## Diffusive microloading: what is lost by assuming a small change of pattern density?

**Question**

For radicals diffusing in a half-space above a surface with reaction velocity $k\rho(x)$, a small pattern-density mode of wavenumber $q$ changes the surface density by

$$\frac{\delta n}{n}=-\frac{k\,\delta\rho}{k\rho_0+Dq}.$$

I want to apply this to an aluminium interconnect etch in which millimetre-wide, resist-covered pads alternate with nearly open wiring fields. There $\delta\rho$ is comparable to $\rho_0$. Where does the derivation use the smallness of $\delta\rho$, what is the first correction, and how large is it for such a layout?

**Answer**

The assumption removes one term from the surface condition: the product of the pattern modulation and the radical modulation. Restoring it produces, at second order, a second harmonic and a shift in the relation between mean density and mean consumption. For a sinusoidal pattern, or for pads and fields of equal width, the amplitude in your formula, taken relative to the mean surface density, is unchanged at second order.

### The model

The gas fills $z>0$. Take steady continuum diffusion with a constant coefficient $D$, without gas flow or reactions in the volume. Exposed aluminium consumes radicals by a first-order reaction with velocity $k$, so its local etch rate is proportional to the radical density $n$ at the surface. The mask is inert. Individual lines are taken to be fine enough to be represented by the local exposed fraction $\rho(x)$. Then

$$\nabla^2 n=0,\qquad D\,\partial_z n=k\rho(x)\,n\quad\text{at } z=0.$$

Let the pattern have period $\Lambda=2\pi/q$, and let $\langle\cdot\rangle$ denote the average over a period. Write

$$\rho=\rho_0[1+f(x)],\qquad n(x,0)=\bar n\,[1+u(x)],\qquad \langle f\rangle=\langle u\rangle=0 .$$

Far from the wafer the gas carries a uniform flux $J$ towards it. The solution of Laplace's equation is then

$$n=\bar n+\frac{Jz}{D}+\bar n\sum_{p\ne0}u_p\,e^{ipx-|p|z},$$

where $p$ runs over the nonzero multiples of $q$ and $u_p$ are the Fourier coefficients of $u$.

### Where the assumption enters

Insert this into the surface condition, divide by $k\rho_0\bar n$, and define $\ell=D/(k\rho_0)$:

$$\frac{J}{k\rho_0\bar n}-\ell\sum_{p\ne0}|p|\,u_p e^{ipx}=1+f+u+fu. \tag{1}$$

The average and the nonzero modes of this equation are

$$J=k\rho_0\bar n\,(1-w),\qquad w=-\langle fu\rangle, \tag{2}$$

$$u_p=-\frac{f_p+(fu)_p}{1+\ell|p|}. \tag{3}$$

So far $f$ has any size. **The small-modulation assumption is the neglect of $fu$.** Without that product the modes decouple and $w=0$. For $f=\varepsilon\cos qx$ with $\varepsilon=\delta\rho/\rho_0$, the amplitude of $u$ is then $-\varepsilon/(1+q\ell)$, which is your formula with $\bar n$ in the denominator on the left. Its crossover lies at $1/q=\ell$, that is, at a period $2\pi\ell$.

### The first correction

Put $\theta=qx$, take an even pattern, and expand

$$f=\varepsilon\sum_{m\ge1}s_m\cos m\theta,\qquad u=\sum_{m\ge1}a_m\cos m\theta,\qquad g_m=\frac1{1+mq\ell}.$$

With the product rule for cosines and the convention $s_0=0$, equations (3) and (2) become

$$a_m=-\varepsilon g_m\Big[s_m+\tfrac12\sum_{j\ge1}\big(s_{m+j}+s_{|m-j|}\big)a_j\Big],\qquad w=-\frac{\varepsilon}{2}\sum_{m\ge1}s_ma_m. \tag{4}$$

For a sinusoid, $s_1=1$ and the other $s_m$ vanish, so

$$a_1=-\varepsilon g_1\left(1+\tfrac12a_2\right),\qquad a_m=-\tfrac12\varepsilon g_m\,(a_{m-1}+a_{m+1})\quad(m\ge2).$$

Start from $a_1=-\varepsilon g_1$ and iterate. Since $a_3$ is of order $\varepsilon^3$,

$$a_2=\tfrac12\varepsilon^2g_1g_2+O(\varepsilon^4),\qquad w=\tfrac12\varepsilon^2g_1+O(\varepsilon^4), \tag{5}$$

$$a_1=-\varepsilon g_1\left[1+\tfrac14\varepsilon^2g_1g_2+O(\varepsilon^4)\right].$$

In the original variables the two second-order effects are, to leading order,

$$\left|\frac{a_2}{a_1}\right|=\frac{k\,\delta\rho}{2(k\rho_0+2Dq)},\qquad w=\frac{k\,\delta\rho^2}{2\rho_0(k\rho_0+Dq)}.$$

Both fall as $1/q$ when $q\ell\gg1$.

The positive $a_2$ raises the density by equal amounts at $\theta=0$ and $\theta=\pi$. The trough over the open region becomes shallower and the peak over the masked region higher, while their difference is unchanged at this order.

The positive $w$ arises because radicals are scarce where most aluminium is exposed. At a given $\bar n$, the wafer therefore consumes less than a uniform one with the same $\rho_0$. If the supply $J$ is held fixed instead, $\bar n$ rises above the uniform-wafer value $n_0=J/(k\rho_0)$:

$$\frac{n(x,0)}{n_0}=\frac{1+u}{1-w}=1-\varepsilon g_1\cos\theta+\tfrac12\varepsilon^2g_1\,(1+g_2\cos2\theta)+O(\varepsilon^3). \tag{6}$$

As a check, let $q\ell\to0$. Equation (1) then gives $n(x,0)/n_0=1/(1+\varepsilon\cos\theta)$, whose expansion is (6) with $g_1=g_2=1$.

### Pads with sharp edges

Represent the wiring fields and pad rows by alternating strips of width $\Lambda/2$, with exposed fractions $\rho_0+\delta\rho$ and $\rho_0-\delta\rho$. Then $f=\varepsilon\,\mathrm{sgn}(\cos\theta)$ and

$$s_j=\frac{4}{\pi j}\sin\frac{j\pi}{2}.$$

The first-order solution $a_j=-\varepsilon g_js_j$ consists of odd harmonics. In (4) these couple to even $m$, with

$$\tfrac12\big(s_{m+j}+s_{|m-j|}\big)=\frac4\pi\,(-1)^{m/2}\sin\frac{j\pi}{2}\;\frac{j}{j^2-m^2}.$$

The second-order terms are therefore

$$a_m=\frac{16\varepsilon^2}{\pi^2}(-1)^{m/2}g_m\sum_{j\ \mathrm{odd}}\frac{g_j}{j^2-m^2}\quad(m\text{ even}),\qquad w=\frac{8\varepsilon^2}{\pi^2}\sum_{j\ \mathrm{odd}}\frac{g_j}{j^2}. \tag{7}$$

The odd harmonics, including the fundamental, again receive no second-order term.

### Why the expansion survives a large contrast

Each iteration of (3) multiplies the previous term by $f$, removes the mean, and divides each mode by $1+\ell|p|$. For both patterns $|f|\le\varepsilon$. By Parseval's theorem, the root-mean-square size $\|\cdot\|$ of each new term is thus at most

$$\eta=\varepsilon g_1=\frac{k\,\delta\rho}{k\rho_0+Dq}$$

times that of the previous one. A nonnegative $\rho$ requires $\varepsilon\le1$, and $g_1<1$, so the series converges. Summing the geometric bound gives, for the error of the linear solution $u^{(1)}$,

$$\frac{\|u-u^{(1)}\|}{\|u^{(1)}\|}\le\frac{\eta}{1-\eta}. \tag{8}$$

A small predicted radical modulation is therefore sufficient for the linear formula to hold, even when $\delta\rho$ is comparable to $\rho_0$.

### Size for millimetre pads

Take a model aluminium etch with the assumed values $D$ = 200 cm²/s, $k$ = 20 m/s, $\rho_0$ = 0.5, $\delta\rho$ = 0.4 and $\Lambda$ = 8 mm. The results below belong to this model. The pad rows are 4.0 mm wide, and $\varepsilon$ = 0.80, $\ell$ = 2 mm, $q\ell$ = 1.57 and $\eta$ = 0.311.

The "leading" columns use $a_1=-\varepsilon g_1s_1$ with (5) or (7). The "full" columns solve the linear system (4) with 40 harmonics, without expanding in $\varepsilon$.

| Quantity | Sinusoid, leading | Sinusoid, full | Strips, leading | Strips, full |
|---|---|---|---|---|
| $a_1$ | −0.311 | −0.316 | −0.396 | −0.399 |
| $a_2$ | 0.0301 | 0.0307 | 0.0213 | 0.0219 |
| $w$ | 0.124 | 0.126 | 0.216 | 0.217 |

The root-mean-square error of the linear profile is 10% for the sinusoid and 5.7% for the strips, both below the bound of 45% from (8).

For the strips, the full fundamental exceeds the linear prediction in magnitude by 0.77%, and the second harmonic is 5.5% of the fundamental. Narrower pads reduce both second-order terms. For an assumed period of 2 mm, the leading-order formulas give $|a_2/a_1|$ = 1.8% and $w$ = 7.5%.

In each column of the table the mean shift $w$ is larger than the second harmonic $a_2$. With the 4.0 mm pad rows, the wafer consumes 22% fewer radicals than the linear estimate $k\rho_0\bar n$. At fixed supply, its mean surface density is accordingly 28% above that of a uniform wafer with the same exposed fraction.

The mean shift $w$ stays above the second harmonic $a_2$ at every period plotted, and the gap widens for narrow pads: when $q\ell\gg1$, $w$ falls as $1/q$ and $a_2$ as $1/q^2$. The curves are the leading-order results (5) and (7) against the period $\Lambda$, with $\varepsilon$ = 0.80 and $\ell$ = 2 mm held fixed. The 8 mm period of the table lies just below the crossover at $2\pi\ell$ = 12.6 mm, beyond which both terms begin to level off.

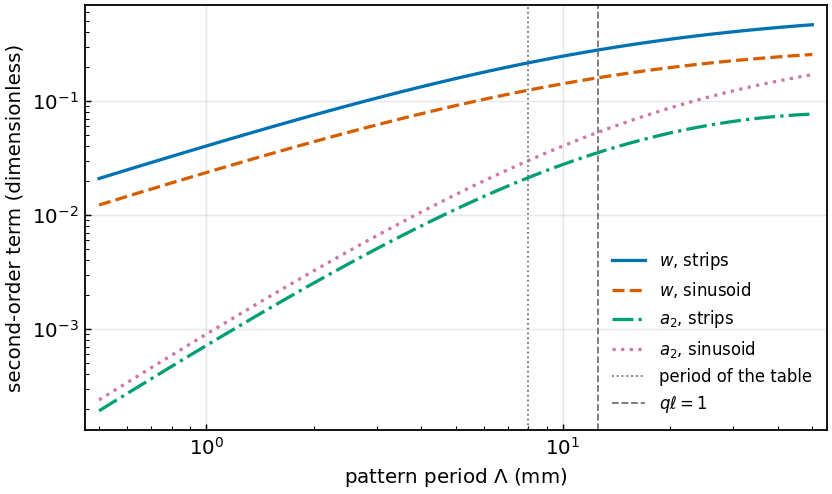

